# Pole field and saturation charge of a spherical nanocrystal

A sphere of radius $R$ and permittivity $\varepsilon_d$ lies in an oxide of permittivity $\varepsilon_{ox}$ whose field far from the sphere is uniform, of magnitude $E$. The field in the oxide at the pole of the uncharged sphere and the magnitude of the stored charge at which collection stops are

$$E_{pole}=pE,\qquad q_s=4\pi\varepsilon_{ox}R^2\,pE,\qquad p=\frac{3\varepsilon_d}{\varepsilon_d+2\varepsilon_{ox}}. \tag{1}$$

For a metal sphere $p=3$ and $q_s=12\pi\varepsilon_{ox}R^2E$. The comments below supply the steps, in SI units with absolute permittivities.

## On "isolated"

The electrodes and all other dots are treated as infinitely distant. Both media are linear, homogeneous and isotropic, and before injection there is no free charge in the dot, in the oxide or at their interface.

The origin is the centre of the dot. The far field points along $+z$, and $\theta$ is the angle from $+z$. Electrons are driven along $-z$, so they come from large positive $z$ and meet the pole $\theta=0$ first. This is the entrance pole; $\theta=\pi$ is the exit pole.

## On the potential of the uncharged dot

The far potential is $-Er\cos\theta$. The angular factor $\cos\theta$ goes with two radial solutions of Laplace's equation, $r$ and $r^{-2}$. The second diverges at the origin and is excluded inside the dot. The trial potentials are therefore

$$\Phi_{in}=-gEr\cos\theta,\qquad \Phi_{out}=-Er\cos\theta+\beta E\frac{R^3}{r^2}\cos\theta. \tag{2}$$

Two conditions hold at $r=R$. Continuity of the potential gives

$$g=1-\beta.$$

Without free interface charge, the normal component of $\varepsilon\nabla\Phi$ is continuous too, which gives

$$\varepsilon_d\,g=\varepsilon_{ox}(1+2\beta).$$

Inserting the first condition into the second gives $\varepsilon_d-\varepsilon_{ox}=\beta(\varepsilon_d+2\varepsilon_{ox})$, hence

$$\beta=\frac{\varepsilon_d-\varepsilon_{ox}}{\varepsilon_d+2\varepsilon_{ox}},\qquad g=\frac{3\varepsilon_{ox}}{\varepsilon_d+2\varepsilon_{ox}}. \tag{3}$$

For positive permittivities, $-\tfrac12<\beta<1$.

## On why a trial form is enough

Let $u$ be the difference of two potentials that meet all the conditions. Then $\nabla\cdot(\varepsilon\nabla u)=0$ everywhere, including across the interface, and $\nabla u\to0$ far away. Up to a constant, which can be subtracted, $u$ falls at least as fast as $1/r$ and $\nabla u$ at least as fast as $1/r^2$. Integration by parts over a ball of radius $L$ gives

$$\int\varepsilon|\nabla u|^2\,dV=\oint\varepsilon\,u\,\nabla u\cdot d\mathbf S .$$

The right side falls at least as fast as $L^2\cdot L^{-1}\cdot L^{-2}=L^{-1}$ and vanishes as $L\to\infty$. The integrand on the left is nonnegative, so $\nabla u=0$. The field obtained from (2) and (3) is thus the field of the problem.

## On "outer pole field"

Differentiating $\Phi_{out}$ gives the field components in the oxide:

$$E_r=E\cos\theta\left(1+2\beta\frac{R^3}{r^3}\right),\qquad E_\theta=-E\sin\theta\left(1-\beta\frac{R^3}{r^3}\right). \tag{4}$$

At $r=R$ and $\theta=0$ the tangential part vanishes, and the radial part is

$$E_{pole}=(1+2\beta)E=\frac{3\varepsilon_d}{\varepsilon_d+2\varepsilon_{ox}}E=pE .$$

The word "outer" matters because the field just inside the pole is $gE$. The two differ by the ratio $p/g=\varepsilon_d/\varepsilon_{ox}$, as continuity of the normal displacement requires.

For $\varepsilon_d\ge\varepsilon_{ox}$ the pole field is also the largest field in the oxide around the uncharged dot. Put $s=R^3/r^3$, so that $0<s\le1$. Since $0\le1-\beta s\le1+2\beta s$,

$$|\mathbf E|^2=E^2\left[(1+2\beta s)^2\cos^2\theta+(1-\beta s)^2\sin^2\theta\right]\le E^2(1+2\beta s)^2\le p^2E^2 .$$

## On "metal"

The limit $\varepsilon_d\to\infty$ gives $\beta\to1$, $g\to0$ and $p\to3$. The same result follows directly from the condition that a metal surface is an equipotential. At $r=R$ the outer potential in (2) equals $-(1-\beta)ER\cos\theta$, which is constant over the surface when $\beta=1$.

A net charge on the metal adds a potential proportional to $1/r$. This too is constant on the surface, so the equipotential condition remains satisfied. For a given net charge the solution is again unique: the difference $u$ of two solutions is constant on the metal surface and carries no net flux through it, so the surface term at $r=R$ vanishes.

## On the field of the stored charge

Let the stored charge be $-q$ with $q\ge0$. For a dielectric dot a further premise is needed: the free charge density inside depends on $r$ alone. By Gauss's law its field in the oxide is then $-q/(4\pi\varepsilon_{ox}r^2)$ along the outward radius, whatever the radial profile and whatever $\varepsilon_d$. For a metal dot the net charge gives the same field by the previous comment.

The equations are linear, so this field adds to (4). At the surface,

$$E_r(R,\theta)=pE\cos\theta-\frac{q}{4\pi\varepsilon_{ox}R^2}. \tag{5}$$

The tangential component stays as in (4), because the added field is radial.

## On "collection"

The transport model has these premises:

- Electrons in the oxide drift antiparallel to the local field, without inertia or diffusion.
- Their own charge and image forces are left out of the field.
- No electron is trapped in the oxide.
- Every electron that reaches the dot stays there.
- Stored charge is treated as a continuous variable.

An electron can enter through a surface element where $E_r>0$, since its drift then points inward. With

$$x=\frac{q}{4\pi\varepsilon_{ox}R^2pE},$$

equation (5) becomes $E_r(R,\theta)=pE(\cos\theta-x)$. For $0\le x<1$ the entrance region is the cap $\cos\theta>x$. It covers a hemisphere at $x=0$ and shrinks towards the entrance pole as $x$ grows.

## On whether the cap is connected to the source

An inward drift at the surface brings in electrons if the field line there leads back to the source at $z\to+\infty$. Follow such a line outward, along $\mathbf E$, from a point with polar angle $\theta_0$ in the cap. Consider

$$G=r^2E_r=E\cos\theta\left(r^2+\frac{2\beta R^3}{r}\right)-\frac{q}{4\pi\varepsilon_{ox}} .$$

At the start $G=G_0>0$ and $\cos\theta_0>0$. While $G>0$, three things hold:

1. The radius increases along the line, because $E_r>0$.
2. The cosine does not decrease, because $E_\theta\le0$ for $r\ge R$ and $\beta\le1$.
3. The bracket is nonnegative and does not decrease with $r$, because its derivative is $2r(1-\beta R^3/r^3)\ge0$.

Hence $G$ does not decrease, stays at or above $G_0$, and cannot reach zero. The field magnitude in the oxide has an upper bound $M$. With path length $\ell$,

$$\frac{dr}{d\ell}=\frac{E_r}{|\mathbf E|}\ge\frac{G_0}{Mr^2}\quad\Rightarrow\quad r^3\ge R^3+\frac{3G_0\ell}{M}.$$

So $r$ grows without bound, and $z=r\cos\theta\ge r\cos\theta_0$ does as well. Every line from the cap reaches the source. This holds for the dielectric dot too, whose surface is not an equipotential.

## On "ends at"

The largest value of $E_r$ on the surface lies at the entrance pole and equals $pE(1-x)$. It falls to zero at $x=1$, where

$$q=q_s=4\pi\varepsilon_{ox}R^2pE=\frac{12\pi\varepsilon_{ox}\varepsilon_d}{\varepsilon_d+2\varepsilon_{ox}}R^2E. \tag{6}$$

At this charge $E_r<0$ everywhere else on the surface, so no surface element has an inward electron drift. Setting $p=3$ gives the metal result

$$q_s=12\pi\varepsilon_{ox}R^2E .$$

## On why the factor is not smaller

A tempting shortcut equates the saturation charge with the displacement flux through the entrance hemisphere of the uncharged dot. That flux is

$$\varepsilon_{ox}\int_0^{\pi/2}pE\cos\theta\;2\pi R^2\sin\theta\,d\theta=\pi\varepsilon_{ox}R^2pE=\frac{q_s}{4}.$$

The shortcut sets the total displacement flux of the stored charge, which spreads over the whole sphere, equal in magnitude to the applied flux through half the sphere. Collection stops under a different condition: the uniform surface field of the stored charge must cancel the applied part at its maximum. The hemisphere average of $\cos\theta$ is $\tfrac12$, which accounts for one factor of 2. The stored charge spreads its flux over the full sphere instead of half of it, which accounts for the other.

At the shortcut's charge, $q=q_s/4$, the surface field is still positive from the entrance pole out to $\theta=$ 75.5°, so electrons can still enter there; at $q=q_s$ the curve only touches zero, at the pole itself. Plotted is the radial field (5) in units of $pE$ against the polar angle, with the stored charge held fixed along each curve. In these units the curves are the same for every radius, far field and pair of permittivities.

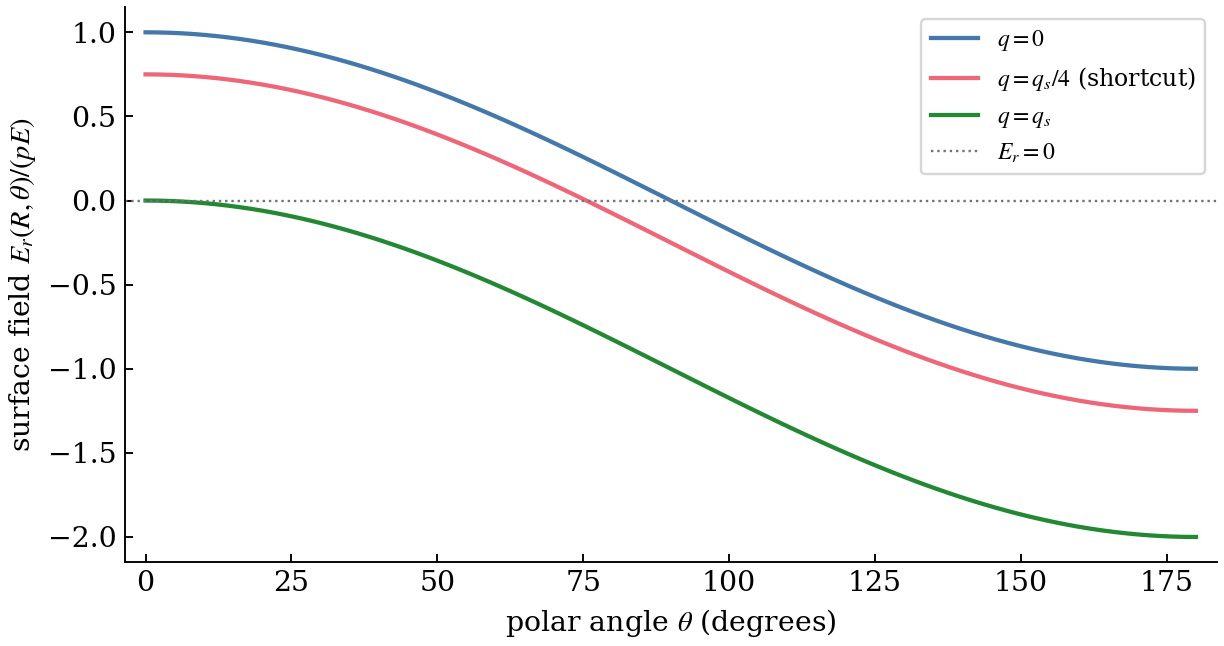

## On how the charge approaches saturation

The field flux leaving through the cap, with $w=\cos\theta$, is

$$F=2\pi R^2pE\int_x^1(w-x)\,dw=\pi R^2pE(1-x)^2. \tag{7}$$

The oxide is treated as free of charge, so this flux is conserved along the tube of lines that starts on the cap. Far away the field is $E$, and the tube has the cross-section

$$A=\frac{F}{E}=\pi R^2p(1-x)^2 .$$

Let the far electron current density have uniform, constant magnitude $J$, and let the flow be steady at each value of $q$. Electrons drift along the lines and none are lost in the oxide, so the current $JA$ that enters the tube reaches the dot:

$$\frac{dq}{dt}=J\pi R^2p(1-x)^2 .$$

Dividing by $q_s$ removes both $R$ and $p$:

$$\frac{dx}{dt}=\frac{(1-x)^2}{\tau},\qquad \tau=\frac{4\varepsilon_{ox}E}{J}.$$

For an initially uncharged dot, separation of variables gives $1/(1-x)-1=t/\tau$, hence

$$q(t)=q_s\frac{t}{t+\tau}. \tag{8}$$

Half of $q_s$ is stored at $t=\tau$, while $q_s$ itself is the limit for $t\to\infty$. The dot's permittivity changes the final charge but not the time scale.

## On the pole field during injection

Equation (5) gives the outward field component at the two poles:

$$E_r(R,0)=pE(1-x),\qquad E_r(R,\pi)=-pE(1+x). \tag{9}$$

The entrance field falls from $pE$ to zero, while the magnitude at the exit pole rises from $pE$ to $2pE$. The negative sign at the exit pole means that the force on an electron there points out of the dot. The premise that stored electrons stay is therefore put under growing stress on the exit side as the dot charges.

## Numerical illustration: a silicon dot in SiO₂

The far oxide field is 8 MV/cm. The dot is given the static dielectric constant of bulk silicon, 11.7 at 300 K (compiled value, Ioffe Institute). The relative permittivity of the oxide is an assumed 3.9, and the dot radius an assumed 3 nm. The numbers below are those of this model.

The enhancement factor is

$$p=\frac{3\times 11.7}{11.7+2\times 3.9}=1.80.$$

The outer pole field of the uncharged dot is then $pE=$ 14.4 MV/cm, and the field inside the dot is $gE=$ 4.80 MV/cm. The pole field does not depend on the assumed radius.

| Quantity at saturation | Dielectric dot | Metal dot of equal radius |
|---|---|---|
| Stored charge magnitude (C) | 5.62 × 10⁻¹⁸ | 9.37 × 10⁻¹⁸ |
| Charge in units of the elementary charge | 35.1 | 58.5 |
| Field magnitude at the exit pole (MV/cm) | 28.8 | 48 |

The metal values exceed the dielectric ones by the factor $3/p=$ 1.67.